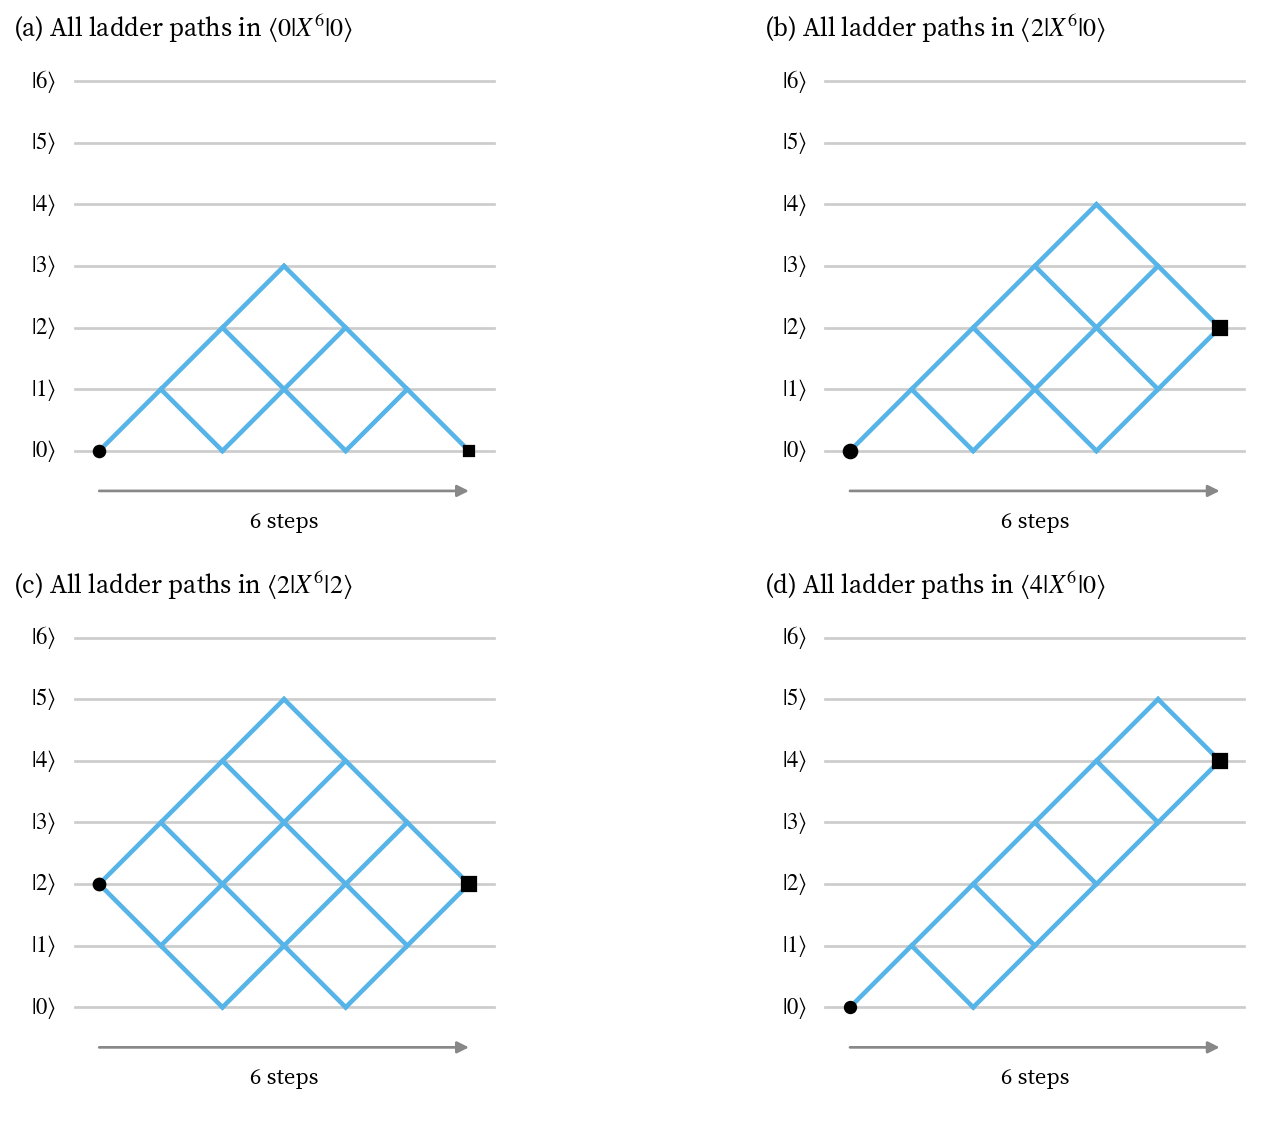

**Purpose.** Choose the smallest basis that gives every sixth-power element $\langle m|X^6|n\rangle$ among the even photon states $|0\rangle$, $|2\rangle$ and $|4\rangle$ of one cavity mode. Here $X=a+a^\dagger$ is the field quadrature, with $a$ the photon lowering operator. A basis of $N$ states ends at $|N-1\rangle$.

**What sets the size.** An element is exact only if the basis contains the top corner of its lattice. Compare (c) and (d): their end points differ, but their top corners lie on the same rung. Only the sum $m+n$ matters, because the highest path climbs first and then descends, peaking at $(6+m+n)/2$.

**What one missing rung costs.** In (d), every path uses exactly one downward segment. A step between $|j-1\rangle$ and $|j\rangle$ has weight $\sqrt j$, so the detour multiplies the direct climb's weight by $j$, the rung where the descent starts. Add these starting rungs over all the downward segments, then remove the highest: one third of the element is gone. The margin has to be right to the single state.

**Choice.** The most demanding element is not drawn: $\langle4|X^6|4\rangle$ peaks at $|7\rangle$, above the ladder shown. Take $N=8$.

**Calculation.**

1. Build the matrix of $X$ for $N=7$, 8 and 9, and raise each to the sixth power.
2. Check the $(4,4)$ element. It should be 1725 at $N=7$, then 1935 at both larger sizes. The jump is the single path over the top, of weight $7!/4!=210$.
3. At $N=8$, diagonalize $X$ and form $\cos(\theta X)$ with $\theta=0.2$. Its first error in this element comes from the eighth power, with size

$$\frac{8!}{4!}\,\frac{\theta^8}{8!}=\frac{\theta^8}{24}\approx1\times10^{-7}.$$

**Decision.** Keep $N=8$ for the cosine if that error is acceptable. For larger $\theta$, add states until the $(4,4)$ element stops changing at the precision you need.